# Zwanzig's Fokker–Planck equation: barrier and diffusivity of a Na⁺Cl⁻ pair

## Projection on slow variables

Take a classical Hamiltonian system whose equilibrium density $\rho_{\rm eq}$ is a function of the Hamiltonian $H$ and defines the average $\langle\cdot\rangle$. Observables evolve under the Liouvillian $L=\{\cdot,H\}$, which is antisymmetric: $\langle X\,LY\rangle=-\langle Y\,LX\rangle$. For slow observables $A_i$ with values $a_i$, define

$$\psi_a=\delta(A-a),\qquad W(a)=\langle\psi_a\rangle,\qquad \langle X;a\rangle=\frac{\langle X\psi_a\rangle}{W(a)}.$$

The operator $PX=\langle X;A\rangle$ projects on functions of $A$, and $Q=1-P$. The drift is $v_i(a)=\langle LA_i;a\rangle$ and the fluctuating velocity is $R_i=QLA_i$. Repeated indices $i,j$ are summed, and $\partial_i=\partial/\partial a_i$.

Write the phase-space density as $\rho_{\rm eq}f$, so that $\partial_tf=-Lf$. The distribution of $A$ is $g(a,t)=\langle\psi_af\rangle$, and $Pf=\phi(A,t)$ with $\phi=g/W$. Since $L\psi_a=-\partial_i(\psi_aLA_i)$, antisymmetry gives

$$\partial_tg=-\partial_i(v_ig)-\partial_i\langle\psi_aR_i\,Qf\rangle .$$

The remainder obeys $\partial_tQf=-QL\,Qf-R_j\partial_j\phi$. Assuming $Qf=0$ at $t=0$,

$$Qf(t)=-\int_0^t dt'\,e^{-QLt'}R_j\,\partial_j\phi(A,t-t').$$

Inserting this and moving the propagator to the other factor turns the last term of $\partial_tg$ into

$$\partial_i\int_0^t dt'\,\big\langle\big[e^{QLt'}\psi_aR_i\big]R_j\,\partial_j\phi(A,t-t')\big\rangle .$$

The Markov premise is that this correlation decays before $A$ or $\phi$ changes appreciably. Then $\psi_a$ passes through the propagator, $\phi$ is taken at time $t$, and the upper limit becomes infinite. The result is Zwanzig's equation:

$$\boxed{\partial_tg=-\partial_i(v_ig)+\partial_i\Big[WK_{ij}\,\partial_j\frac{g}{W}\Big]},\qquad K_{ij}(a)=\int_0^\infty\big\langle(e^{QLt}R_i)R_j;a\big\rangle\,dt .$$

Because $\partial_i(v_iW)=-\langle L\psi_a\rangle=0$, the distribution $g=W$ is stationary. Up to a constant, $k_B\ln W$ is the entropy $S(a)$ in a microcanonical ensemble. In the canonical ensemble used below it is $-F(a)/T$, with $F$ the free energy.

## The ion pair and the data

Let $A$ be the Na⁺–Cl⁻ separation $r$ in water, assumed to satisfy the Markov premise. With $H$ even in the momenta, $\dot r$ is odd and $v=0$. Writing $K=D(r)$,

$$\partial_tg=\partial_r\big[WD\,\partial_r(g/W)\big].$$

Here $W$ is the equilibrium histogram of $r$, including the shell factor $4\pi r^2$.

Assume a contact minimum of $F$ at $r_c$ = 0.27 nm and a barrier top at $r_b$ = 0.37 nm, both free of error. The following values are made for the exercise and stand for a simulation at 300 K. Their errors are independent standard deviations.

| Datum | Meaning | Value |
|---|---|---|
| $p$ | $W(r_b)/W(r_c)$ | 0.020 ± 0.001 |
| $\tau_\uparrow$ | mean first-passage time from $r_c$ to $r_b$, reflecting wall at $r_c$ | 88 ± 3 ps |
| $\tau_\downarrow$ | mean first-passage time from $r_b$ to $r_c$, reflecting wall at $r_b$ | 2.40 ± 0.05 ps |

With $\ell=r_b-r_c$, $x=(r-r_c)/\ell$ and $s(x)=\sin^2(\pi x/2)$, assume the shapes

$$W\propto e^{-Bs},\qquad \frac1D=\frac{w_c}{D_c}+\frac{w_b}{D_b},\qquad w_c=1-s,\quad w_b=s .$$

The task is to infer the reduced barrier $B$ and the diffusivities $D_c$ at contact and $D_b$ at the top.

## Inversion

The histogram gives $B=-\ln p$ = 3.91 ± 0.05, a free-energy barrier of 9.76 ± 0.12 kJ/mol.

For the uphill passage, absorb trajectories at $r_b$ and set $G(r)=\int_0^\infty g\,dt$. The time-integrated flux through each interior point is one, so $-WD\,\partial_r(G/W)=1$ with $G(r_b)=0$. The mean time is the time integral of the survival probability, $\int G\,dr$. Solving for $G$ and exchanging the integrations gives

$$\tau_\uparrow=\int_{r_c}^{r_b}\frac{dr}{W(r)D(r)}\int_{r_c}^{r}W(r')\,dr'.$$

For $\tau_\downarrow$ the inner integral runs from $r$ to $r_b$ instead. Both times are linear in $\theta_\alpha=\ell^2/D_\alpha$, where $\alpha=c,b$. Thus $\tau=M\theta$, with

$$M_{\uparrow\alpha}=\int_0^1\!dx\int_0^x\!dy\;w_\alpha(x)\,e^{B[s(x)-s(y)]},$$

and $M_{\downarrow\alpha}$ the same integral over $x<y<1$. At the inferred $B$:

| $M$ | $c$ | $b$ |
|---|---|---|
| $\uparrow$ | 0.655 | 4.06 |
| $\downarrow$ | 0.101 | 0.0713 |

The determinant is −0.365, so $\theta=M^{-1}\tau$ is unique: $\theta_c$ = 9.50 ps and $\theta_b$ = 20.1 ps. The model's diffusivities are $D_c$ = 1.05 nm²/ns and $D_b$ = 0.50 nm²/ns.

## How the errors carry through

Varying $\tau=M\theta$ to first order gives

$$\delta\theta=M^{-1}(\delta\tau-M'\theta\,\delta B),\qquad \delta B=-\delta\ln p,$$

where $M'=dM/dB$ has the extra factor $s(x)-s(y)$ in each integrand. Since $\delta\ln D_\alpha=-\delta\theta_\alpha/\theta_\alpha$, the sensitivities are, for $m=\uparrow,\downarrow$,

$$\frac{\partial\ln D_\alpha}{\partial\ln p}=-\frac{(M^{-1}M'\theta)_\alpha}{\theta_\alpha},\qquad \frac{\partial\ln D_\alpha}{\partial\ln\tau_m}=-\frac{(M^{-1})_{\alpha m}\tau_m}{\theta_\alpha}.$$

Call these $J_{\alpha n}$, with $n$ labelling the three data, whose relative errors are $\epsilon_n$. Independence makes the variance of $\ln D_\alpha$ equal to $\sum_nJ_{\alpha n}^2\epsilon_n^2$. For $D_c/D_b$, use the difference of the two rows of $J$.

| Quantity | Sensitivity to $p$ | to $\tau_\uparrow$ | to $\tau_\downarrow$ | Relative error |
|---|---|---|---|---|
| $D_c$ | 1.79 | 1.81 | -2.81 | 12 % |
| $D_b$ | -0.93 | -1.21 | 0.21 | 6.2 % |
| $D_c/D_b$ | 2.72 | 3.02 | -3.02 | 18 % |

Each datum moves the two diffusivities in opposite directions. Their logarithms have the covariance $\sum_nJ_{cn}J_{bn}\epsilon_n^2$ and hence the correlation coefficient -0.91.

The inferred $\ln(D_c/D_b)$ = 0.75 ± 0.18 lies more than three standard deviations above zero, so within the model the separation diffuses more slowly at the barrier than at contact. The histogram ratio $p$ supplies 56 % of the variance of this logarithm, the largest share of the three data.

The inferred diffusivity falls from 1.05 nm²/ns at contact to 0.50 nm²/ns at the barrier top, along the assumed shape of $1/D$ with $r_c$ and $r_b$ held fixed. The outer curves lie one standard deviation of $\ln D(r)$ above and below it, propagated to first order from the three data. They come closest near the middle of the interval, where the anticorrelated errors of $D_c$ and $D_b$ largely cancel.

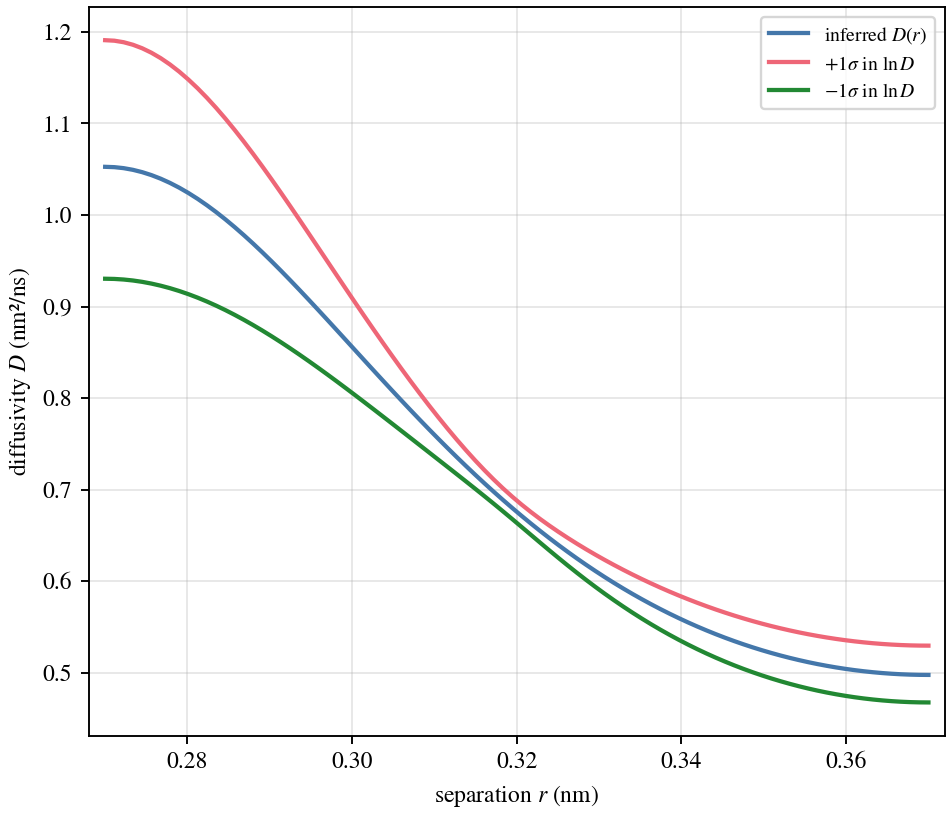

